Appendix. Frozen and equilibrated boundary layers at equal diffusivity

A.1 Premises and conventions

A flat solid surface lies at y = 0 and gas fills 0 < y < δ. The flow is a steady stagnation flow with velocity v(y) along +y, so concentrations depend on y alone. Fluxes are counted positive toward the surface. The premises are as follows.

(a) Temperature and pressure are uniform. The reactive species are dilute in a carrier gas. In the dilute limit taken here, the carrier concentration and v(y) do not depend on the reactive species, and v(0) = 0.

(b) All reactive species i have the same constant diffusivity D.

(c) Gas reactions conserve atoms. They may be absent (frozen gas), run at finite rates, or hold the gas at homogeneous equilibrium at each y (fast reactions). In the last case the profiles are taken to be smooth.

(d) No solid forms in the gas.

(e) At y = 0 the gas species are in equilibrium with one another and with a solid of fixed composition and unit activity. The solid contains bₑ atoms of element e per formula unit, with bₑ = 0 for an element that it does not take up. The surface layer stores no atoms.

(f) The outer element concentrations are the same in all cases. The outer species concentrations may differ.

(g) The surface conditions, written out in A.4, have a single solution with non-negative species concentrations.

The index e runs over the elements of the reactive species other than those of the carrier. The carrier is a reservoir for its own element at fixed concentration, so that element needs no separate balance.

A.2 Element balances

With cᵢ the concentration of species i and ωᵢ its net production rate by gas reactions, the steady species balance is

v dcᵢ/dy = D d²cᵢ/dy² + ωᵢ.   (1)

If reaction r has net rate qᵣ and stoichiometric coefficients νᵢᵣ, then ωᵢ = Σᵣ νᵢᵣ qᵣ. Let aₑᵢ be the number of atoms of e in species i. Conservation of atoms in each reaction means Σᵢ aₑᵢ νᵢᵣ = 0, hence

Σᵢ aₑᵢ ωᵢ = Σᵣ qᵣ Σᵢ aₑᵢ νᵢᵣ = 0.   (2)

This holds whether the qᵣ are zero, follow from rate laws, or take the values needed to maintain equilibrium. Define the element concentration Cₑ = Σᵢ aₑᵢ cᵢ. Multiplying (1) by aₑᵢ and summing over i gives

v dCₑ/dy = D d²Cₑ/dy².   (3)

The common D is what allows the diffusion terms to combine into a single term in Cₑ.

A.3 Transfer coefficient

Define

W(y) = exp[∫₀^y v(y′) dy′/D],   Λ = ∫₀^δ W(y) dy.   (4)

Since dW/dy = vW/D, equation (3) is equivalent to d[(dCₑ/dy)/W]/dy = 0. With W(0) = 1 this integrates to dCₑ/dy = W(y) (dCₑ/dy)₀, where the subscript 0 denotes y = 0. A second integration from 0 to δ gives Cₑ(δ) − Cₑ(0) = Λ (dCₑ/dy)₀. Because v(0) = 0, the flux into the surface is purely diffusive:

Jₑ = D (dCₑ/dy)₀ = k [Cₑ(δ) − Cₑ(0)],   k = D/Λ.   (5)

The coefficient k contains D and the flow, but no reaction rate.

A.4 Closure at the surface

Let J be the number of formula units of solid formed per unit area and time, negative for etching. Since the surface layer stores no atoms, Jₑ = bₑ J. Equation (5) then gives

Cₑ(0) = Cₑ(δ) − bₑ J/k.   (6)

Premise (e) adds the mass-action laws among the gas species at y = 0 and one saturation condition with the solid. Together with (6), these are the surface conditions for the unknowns J and cᵢ(0). Their data are k, the values Cₑ(δ), the equilibrium constants and the carrier concentration. All of these are the same for frozen, finite-rate and fast gas reactions. By premise (g) the solution is unique, so J, every cᵢ(0) and every Jₑ = bₑ J are the same in the three cases. This proves the equivalence.

The element profiles also coincide. With θ(y) = (1/Λ) ∫₀^y W(y′) dy′,

Cₑ(y) = Cₑ(0) + [Cₑ(δ) − Cₑ(0)] θ(y).   (7)

A.5 What the gas reactions do change

Equation (1) is equivalent to d[(dcᵢ/dy)/W]/dy = −ωᵢ/(DW). Integrating once gives

dcᵢ/dy = W(y) [(dcᵢ/dy)₀ − ∫₀^y ωᵢ(y′)/(D W(y′)) dy′].

Integrate this from 0 to δ and exchange the order of the double integral. The inner integral becomes ∫_{y′}^δ W dy = Λ[1 − θ(y′)]. Solving for the species flux jᵢ = D (dcᵢ/dy)₀ gives

jᵢ = k [cᵢ(δ) − cᵢ(0)] + ∫₀^δ ωᵢ(y) [1 − θ(y)]/W(y) dy.   (8)

The last term redistributes flux among the species. Multiplied by aₑᵢ and summed over i it vanishes by (2), and (5) is recovered.

A.6 Illustration: SiHCl₃–H₂ over Si at 1400 K

The model gas contains SiHCl₃, SiCl₂ and HCl in H₂ at 100 kPa. The outer gas of the frozen case has SiHCl₃ at P₀ = 1 kPa as its sole reactive species. Gases are ideal, with cᵢ = pᵢ/(RT), and Si has unit activity. The equilibria are

SiHCl₃ ⇌ SiCl₂ + HCl,   K₁ = p(SiCl₂) p(HCl)/p(SiHCl₃),
Si(s) + 2 HCl ⇌ SiCl₂ + H₂,   K₂ = p(SiCl₂) p(H₂)/p(HCl)².

The assumed constants are K₁ = 10 kPa and K₂ = 2. The assumed diffusivity is D = 6 cm²/s. All results below belong to this model.

Transfer coefficient. Take v = −βy² with β > 0, and let δ → ∞. Then W = exp[−(y/ℓ)³] with ℓ³ = 3D/β, and Λ = ℓ Γ(4/3). For an assumed ℓ = 1 cm, k = D/[ℓ Γ(4/3)] = 6.72 cm/s.

Surface composition. Silicon takes up no chlorine, so the chlorine flux is zero and (6) gives the chlorine total at the surface as 3P₀. Write h = p(HCl) at y = 0. The two equilibria give p(SiCl₂) = K₂h²/p(H₂) and p(SiHCl₃) = K₂h³/[K₁p(H₂)], so

h + 2K₂h²/p(H₂) + 3K₂h³/[K₁p(H₂)] = 3P₀.   (9)

For h ≥ 0 the left side rises strictly from zero without bound. There is therefore one root, and premise (g) is satisfied. The surface pressures are

HCl: 2.62 kPa
SiCl₂: 0.137 kPa
SiHCl₃: 0.0359 kPa

The silicon total at the surface is P_s = p(SiCl₂) + p(SiHCl₃) = 0.173 kPa. By (5) the silicon flux, for any gas kinetics, is

J = k(P₀ − P_s)/(RT) = 0.00477 mol/(m² s).

Frozen gas. Equation (8) with ωᵢ = 0 gives jᵢ = k[pᵢ(δ) − pᵢ(0)]/(RT), with δ → ∞.

Equilibrated gas. The outer gas has the same element totals, but homogeneous equilibrium now gives p(SiCl₂) = p(HCl) = x with x² = K₁(P₀ − x), hence x = 0.916 kPa. Its ratio p(SiCl₂)p(H₂)/[K₂p(HCl)²] is 54.6. This exceeds 1, so the outer gas is supersaturated with respect to Si and premise (d) is a real constraint.

By (7) the chlorine total is 3P₀ at every y. Let P(y) be the local silicon total and a = p(SiHCl₃). Then p(SiCl₂) = P − a and p(HCl) = 3P₀ − 2P − a, and the first equilibrium reads

(P − a)(3P₀ − 2P − a) = K₁a.

Differentiation with respect to P gives

g = da/dP = [p(HCl) − 2p(SiCl₂)]/[K₁ + p(HCl) + p(SiCl₂)].   (10)

At the surface g = 0.184. The chain rule then gives the species fluxes gJ for SiHCl₃, (1 − g)J for SiCl₂ and −(2 + g)J for HCl.

Fluxes into the surface, in mol/(m² s):

SiHCl₃: frozen 0.00557; equilibrated 8.77 × 10⁻⁴
SiCl₂: frozen −7.91 × 10⁻⁴; equilibrated 0.00390
HCl: frozen −0.0151; equilibrated −0.0104
Element Si: frozen 0.00477; equilibrated 0.00477
Element Cl: frozen 0; equilibrated 0

SiCl₂ leaves the surface when the gas is frozen and arrives there when the gas is equilibrated. The silicon flux is nevertheless the same, and the chlorine flux vanishes in both cases.

The plot below shows the partial pressures of the two silicon species and the silicon total P(y) against y/ℓ, for P₀ = 1 kPa, p(H₂) = 100 kPa, K₁ = 10 kPa and K₂ = 2. Away from the surface, SiCl₂ falls toward zero in the frozen gas but rises in the equilibrated gas, where it carries most of the outer silicon. Each species nevertheless starts from the same surface pressure in both cases, and a single curve gives the silicon total for both.

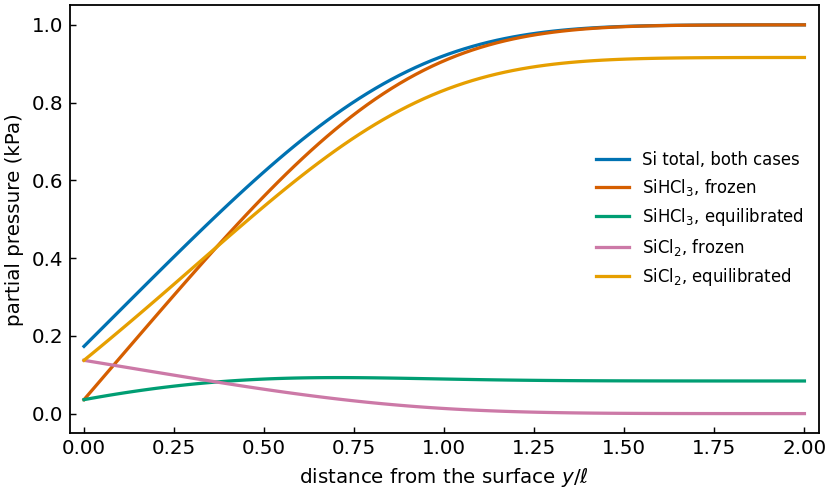

